# Radial recess law around a cylindrical access hole

## Statement

A silicon-germanium layer lies between two silicon layers and is etched outward from a round via of radius $a$. The liquid at the mouth $r=a$ is held at etchant concentration $C_0$. With quasi-steady diffusion in the opened gap and a first-order reaction at the etch front, the front radius $R(t)$, with $R(0)=a$, obeys

$$
\boxed{\;\frac{R-a}{k}+\frac{1}{D}\left[\frac{R^2}{2}\ln\frac{R}{a}-\frac{R^2-a^2}{4}\right]=V C_0\,t\;}
$$

The front speed at radius $R$ is

$$
\frac{dR}{dt}=\frac{V k C_0}{1+\dfrac{kR}{D}\ln\dfrac{R}{a}} .
$$

The layer thickness does not enter.

| Symbol | Meaning | SI unit |
|---|---|---|
| $r$ | distance from the via axis | m |
| $C$ | etchant concentration in the liquid | mol/m³ |
| $D$ | diffusion coefficient of the etchant in the gap | m²/s |
| $k$ | surface rate constant; the reaction consumes $kC$ moles per area and time | m/s |
| $V$ | volume of solid removed per mole of etchant consumed | m³/mol |

If the reaction consumes $\nu$ moles of etchant per mole of layer atoms, and the layer has molar volume $V_m$ per mole of atoms, then $V=V_m/\nu$.

## Premises

1. The silicon layers are flat, parallel and inert: etchant neither crosses nor reacts at their surfaces.
2. The layer is homogeneous, and $k$ is the same for every direction in its plane. The initial front is the cylinder $r=a$.
3. The concentration equals $C_0$ over the full height of the mouth at all times.
4. $D$, $k$ and $V$ are positive constants. Reaction products influence neither diffusion nor reaction.
5. The liquid fills the gap and is at rest. This is consistent if dissolution leaves the total volume of solid and liquid unchanged.
6. Diffusion is quasi-steady, in the sense of the limit defined in step 1 below.
7. The via is isolated: its front has not met the front of another via.

## Proof

### Step 1. The quasi-steady problem

In the liquid at rest, the etchant obeys $\partial C/\partial t=D\nabla^2C$. At the front, let $C_R$ be the concentration and $J_R=-D\,\partial C/\partial r$ the outward diffusive flux. During $dt$ the flux delivers $J_R\,dt$ moles per area. The reaction consumes $kC_R\,dt$, and the newly opened liquid layer of width $dR$ takes up $C_R\,dR$. Therefore

$$
J_R=kC_R+C_R\frac{dR}{dt}.
$$

The consumed etchant removes solid at the rate

$$
\frac{dR}{dt}=VkC_R .
$$

Define $\varepsilon=VC_0$, a pure number, and the stretched time $s=\varepsilon t$. The two balances become

$$
\varepsilon\frac{\partial C}{\partial s}=D\nabla^2C,
\qquad
J_R=kC_R\left(1+\varepsilon\frac{C_R}{C_0}\right).
$$

The quasi-steady premise is the limit $\varepsilon\to0$ at fixed $s$. Both terms with the factor $\varepsilon$ drop out, which leaves

$$
\nabla^2C=0,\qquad J_R=kC_R .
$$

The front still moves in this limit, because $dR/ds=kC_R/C_0$ contains no factor $\varepsilon$.

### Step 2. Reduction to one coordinate

For a cylindrical front at a given $R$, the quasi-steady problem has at most one solution. Let $w$ be the difference of two solutions. It satisfies $\nabla^2w=0$, vanishes at the mouth, has zero normal derivative at the silicon surfaces, and obeys $D\,\partial w/\partial r=-kw$ at the front. Multiplying $\nabla^2w=0$ by $Dw$ and integrating by parts over the gap gives

$$
D\int|\nabla w|^2\,d^3r+k\int_{\text{front}}w^2\,dS=0 .
$$

Neither term can be negative, so both vanish. Thus $w$ is constant throughout the gap, and its zero value at the mouth makes it zero everywhere.

A function $C(r)$ that satisfies the radial equation and the conditions at $a$ and $R$ also satisfies the no-flux conditions at the silicon surfaces. By uniqueness it is the solution. Its value is the same over the whole front, so the front advances uniformly and stays cylindrical. The layer thickness has dropped out.

### Step 3. Concentration at the front

The radial form of $\nabla^2C=0$ is

$$
\frac{1}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=0 .
$$

Hence $r\,dC/dr$ is constant. At the front it equals $-RJ_R/D$, so

$$
\frac{dC}{dr}=-\frac{RJ_R}{D\,r}.
$$

Integration from the mouth to $r$ gives

$$
C(r)=C_0-\frac{RJ_R}{D}\ln\frac{r}{a}.
$$

Setting $r=R$ and inserting $J_R=kC_R$ yields

$$
C_R=C_0-\frac{kR}{D}C_R\ln\frac{R}{a},
\qquad
C_R=\frac{C_0}{1+\dfrac{kR}{D}\ln\dfrac{R}{a}} .
$$

The corresponding flux is

$$
J_R=\frac{C_0}{\dfrac1k+\dfrac{R}{D}\ln\dfrac{R}{a}} .
$$

The denominator is a sum of two resistances in series, one for the reaction and one for diffusion, both referred to unit area of the front.

### Step 4. Integration of the front motion

Inserting $C_R$ into $dR/dt=VkC_R$ gives the stated speed. Separating variables,

$$
\left(\frac1k+\frac{R}{D}\ln\frac{R}{a}\right)dR=VC_0\,dt .
$$

With $r$ as the integration variable, integrate from radius $a$ at time zero to radius $R$ at time $t$:

$$
\frac{R-a}{k}+\frac1D\int_a^R r\ln\frac{r}{a}\,dr=VC_0t .
$$

Integration by parts evaluates the remaining integral:

$$
\int_a^R r\ln\frac{r}{a}\,dr
=\left[\frac{r^2}{2}\ln\frac{r}{a}\right]_a^R-\int_a^R\frac r2\,dr
=\frac{R^2}{2}\ln\frac Ra-\frac{R^2-a^2}{4}.
$$

This is the recess law.

The left side of the law is zero at $R=a$. Its derivative, $1/k+(R/D)\ln(R/a)$, is at least $1/k$ for $R\ge a$, so the left side increases without bound. Each time $t\ge0$ therefore corresponds to one radius $R\ge a$. $\blacksquare$

## Consequences

### Reaction and diffusion limits

For $D\to\infty$ at fixed $k$, the diffusion term vanishes and

$$
R=a+VkC_0t .
$$

For $k\to\infty$ at fixed $D$, the first term vanishes. Put $y=R^2/a^2$ and $T=4DVC_0t/a^2$. Multiplying the remaining equation by $4D/a^2$ gives

$$
y\ln y-y+1=T .
$$

With $w=\ln y-1$ this becomes $we^w=(T-1)/e$. Since $y\ge1$ implies $w\ge-1$, the principal branch $W_0$ of the Lambert function applies, and

$$
R=a\exp\left\{\frac12\left[1+W_0\left(\frac{T-1}{e}\right)\right]\right\}.
$$

### Radius at which the speed has halved

The speed starts at $VkC_0$ and falls as $R$ grows, because $R\ln(R/a)$ increases. It reaches half its initial value when $R\ln(R/a)=D/k$. Writing $q=\ln(R/a)$ turns this condition into $qe^q=D/(ka)$, so

$$
R_{1/2}=a\exp\left[W_0\left(\frac{D}{ka}\right)\right].
$$

At this radius the reaction and diffusion resistances are equal, and the concentration at the front is $C_0/2$.

### Comparison with a straight slot

Let $x=R-a$ be the recess depth. For $x\to0$ at fixed $a$, the bracket in the recess law expands as

$$
\frac{R^2}{2}\ln\frac Ra-\frac{R^2-a^2}{4}
=\frac{x^2}{2}+\frac{x^3}{6a}+O(x^4).
$$

The leading term is that of a straight slot under the same premises. There the flux $J$ is uniform, so the concentration at the front is $C_0-Jx/D$. The reaction condition gives $J=C_0/(1/k+x/D)$, and integration of $dx/dt=VJ$ yields

$$
\frac{x}{k}+\frac{x^2}{2D}=VC_0t .
$$

At equal depth $x>0$, the round via takes longer. To prove this, consider $f(r)=r\ln(r/a)-(r-a)$. It has $f(a)=0$ and $f'(r)=\ln(r/a)>0$ for $r>a$. Hence $r\ln(r/a)>r-a$, and integration from $a$ to $R$ shows that the bracket exceeds $x^2/2$.

## Numerical illustration

Consider a model silicon-germanium layer with a via of radius $a=$ 100 nm, a mouth concentration $C_0=$ 10 mol/m³ and a target front radius $R=$ 3000 nm. The assumed model parameters are $k=$ 2 × 10⁻⁴ m/s, $D=$ 5 × 10⁻¹⁰ m²/s and $V=$ 3 cm³/mol. The results belong to this model. The quasi-steady parameter is $\varepsilon=VC_0=$ 3.00 × 10⁻⁵.

The two terms of the recess law, each divided by $VC_0$, give the following times:

| Contribution | Time (s) |
|---|---|
| Reaction, $(R-a)/(kVC_0)$ | 483.3 |
| Diffusion, bracket divided by $DVC_0$ | 870.5 |
| Total etch time | 1354 |

Diffusion accounts for the larger part of the total. The front starts at 6 nm/s and arrives at the target radius with 1.18 nm/s. Its speed has halved at $R_{1/2}=$ 1060 nm, before the target is reached. At the target, the ratio of front to mouth concentration is 0.197.

A straight slot with the same parameters reaches the same recess depth of 2900 nm in 763.7 s. The round via needs 1.77 times as long.

The plot below shows the etch time against the front radius $R$, with $a=$ 100 nm and the values of $C_0$, $k$, $D$ and $V$ given above held fixed; the straight slot is taken at the same depth $R-a$. The reaction term of the via grows linearly, while the diffusion term curves upward and overtakes it before the target radius. The total for the round via lies above that for the slot, and the gap between them widens with depth.

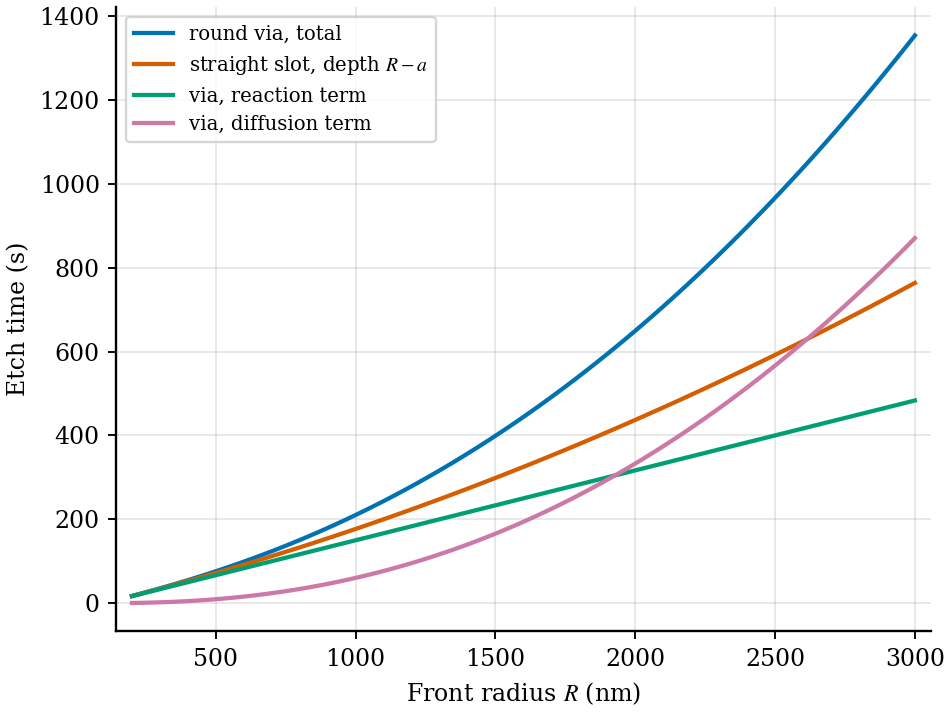

